Student: You put the localisation transition of the spin-boson model at coupling α₀ = 1, whatever the tunnelling amplitude. Shouldn't stronger tunnelling take stronger coupling to stop?

Lecturer: It does. That value rests on one assumption: the coupling stays frozen while the cutoff is lowered. Take zero temperature, zero bias, tunnelling amplitude Δ and bath modes aₖ:

H/ħ = −(Δ/2)σx + (σz/2) Σ λₖ(aₖ + aₖ†) + Σ ωₖ aₖ†aₖ,

J(ω) = π Σ λₖ² δ(ω − ωₖ) = 2πα₀ ω_c^(1−s) ω^s e^(−ω/ω_c).

Begin with s = 1. In imaginary time σz flips at kinks, each of amplitude Δ/2. Integrating out the bath gives a pair of kinks a time τ apart the factor e^(−Q), where

Q = (1/π) ∫₀^∞ dω J(ω)(1 − e^(−ωτ))/ω² = 2α₀ ln(1 + ω_c τ).

We model this by its long-time form (ω_c τ)^(−2α₀), with a hard core at τ = 1/ω_c. Now widen the core to θ = e^l/ω_c, call the running coupling α and the running amplitude g, and take the gas dilute: D = gθ ≪ 1, starting from D₀ = Δ/ω_c.

Student: The pair weight g²(τ/θ)^(−2α) must stay the same, so g ∝ θ^(−α) and D ∝ θ^(1−α). I see no reason for α to move.

Lecturer: You have discarded the pairs narrower than the new core. A step dl removes (g/2)²θ dl of them per unit time. Each reverses σz for a time θ, so the coarse-grained spin shrinks by the fraction 2θ(g/2)²θ dl = D² dl/2. The bath couples the spin at two times, so α loses twice that fraction. For s near 1 this interaction falls as 1/τ^(1+s), and rescaling its two time integrals adds (1 − s)α:

dα/dl = (1 − s)α − αD²,
dD/dl = (1 − α)D.

The assumption enters when we delete the screening term αD² at s = 1. Then D = D₀e^((1−α₀)l). For α₀ > 1 the kinks die out and the spin is localised. For α₀ < 1 define Δ_r = ω_c e^(−l*), with D(l*) = 1, which gives

Δ_r = Δ(Δ/ω_c)^(α₀/(1−α₀)).

Student: The deleted term is quadratic in D. Surely it shifts the transition by order D₀².

Lecturer: Keep it and see. For s = 1 the two equations conserve

C = D²/2 − (α − 1 − ln α).

Localised flows end at D = 0 with α ≥ 1. The last of them, the Berezinskii–Kosterlitz–Thouless separatrix, ends at α = 1 and so has C = 0. The critical bare coupling is therefore the root above 1 of

α_c − 1 − ln α_c = D₀²/2.

The left side begins as (α_c − 1)²/2, and expanding gives

α_c = 1 + D₀ + D₀²/3 + …

The shift is linear. On the separatrix dD/dl = −D² to leading order, so D = D₀/(1 + D₀l). Your quadratic rate acts over a range of l of order 1/D₀, and ∫₀^∞ D² dl = D₀. It is the renormalised coupling that equals 1 at the transition.

Student: But the flow is itself truncated. Couldn't a term bD³ in dD/dl undo this?

Lecturer: Add it, and insert α = 1 + pD + qD² in both equations. Order D² gives p² = 1, with p = 1 on the incoming branch. Order D³ gives q = (1 + b)/3. So the second correction depends on b, while the first, α_c − 1 = Δ/ω_c, does not.

Student: Then α₀ = 1 is delocalised, although your formula for Δ_r vanishes there.

Lecturer: Yes, so recompute l*. Put α = α₀e^(−u). Then du/dl = D², and conservation of C gives

D²(u) = D₀² + 2u − 2α₀(1 − e^(−u)),
l* = ∫ du/D²(u),

integrated from u = 0 to the point where D = 1. For α₀ = 1 and D₀ → 0 the integral is dominated by u of order D₀, where D² ≈ D₀² + u². Hence ln(ω_c/Δ_r) = π/(2D₀) to leading order, and Δ_r is finite.

Student: Does the exponent for s < 1 need freezing too?

Lecturer: No, it needs the screening term, which creates the fixed point α = 1, D² = 1 − s. Linearising there gives dδα/dl = −2D δD and dδD/dl = −D δα. The positive eigenvalue is the inverse correlation-time exponent, 1/ν = √(2(1 − s)), for 1 − s ≪ 1.

Student: How large is the correction for a flux qubit on a transmission line?

Lecturer: Model the qubit as two states imposing fluxes ±Φ/2 on the end of a semi-infinite line of impedance Z. The line acts as a resistor, so the fluctuation-dissipation theorem gives J = Φ²ω/(ħZ) well below the cutoff. Thus s = 1 and α₀ = Φ²/(2πħZ).

Assume Z = 50 Ω, Δ/2π = 5 GHz and ω_c/2π = 50 GHz, all fixed as Φ varies. In this model D₀ = 0.10. The first correction moves the critical coupling from 1 to 1.100; solving C = 0 gives 1.103. With the first correction the critical flux rises from 0.0880 to 0.0923 flux quanta h/2e, or by 4.9 percent.

Student: That is a modest shift. Can I keep the frozen formula for Δ_r?

Lecturer: Compare them, taking the two flow equations as the model up to D = 1. At α₀ = 0.5, freezing gives Δ_r/2π = 500 MHz and the integral gives 841 MHz. At α₀ = 1, freezing gives zero and the integral 8.8 kHz. At α₀ = 0.9, screening shortens l* from 23.0 to 9.73. Since Δ_r is exponential in l*, that raises Δ_r/2π from 5.0 Hz to 3.0 MHz.

The frozen result falls along a straight line to zero at α₀ = 1, while the screened one is still finite there and heads for zero only at α_c = 1.103. Both curves show 1/l* = 1/ln(ω_c/Δ_r) against α₀ at fixed D₀ = 0.10, so zero means a localised spin. Screening gives the larger Δ_r throughout, and the gap between the curves widens as α₀ approaches 1.

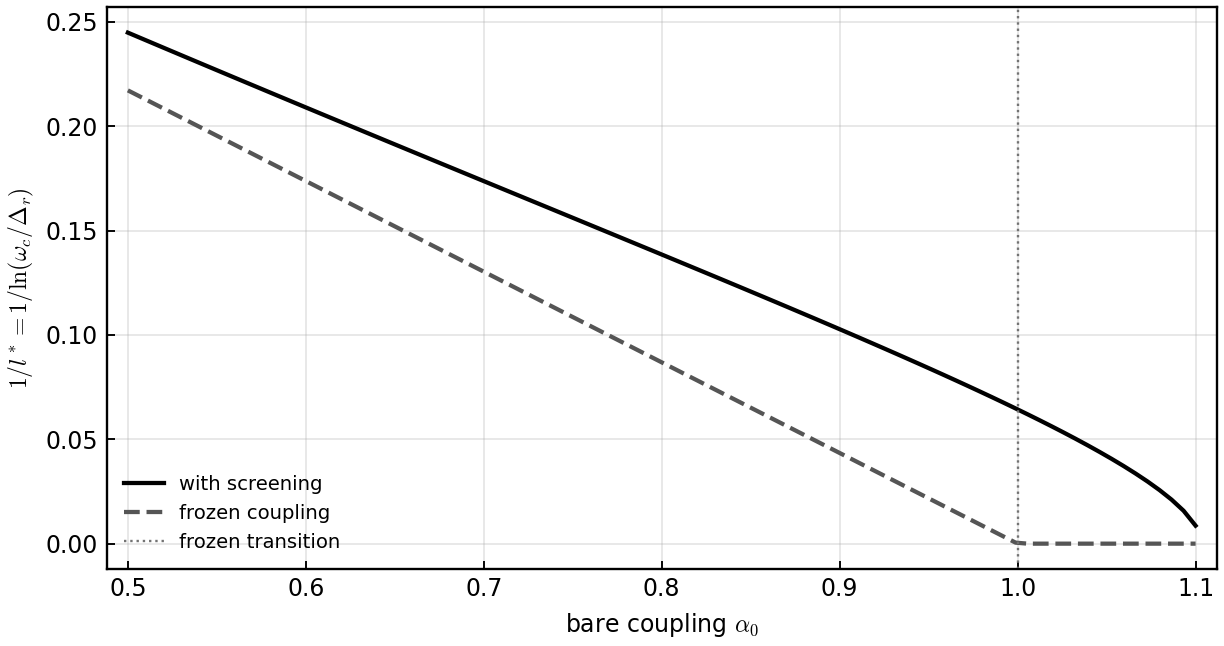

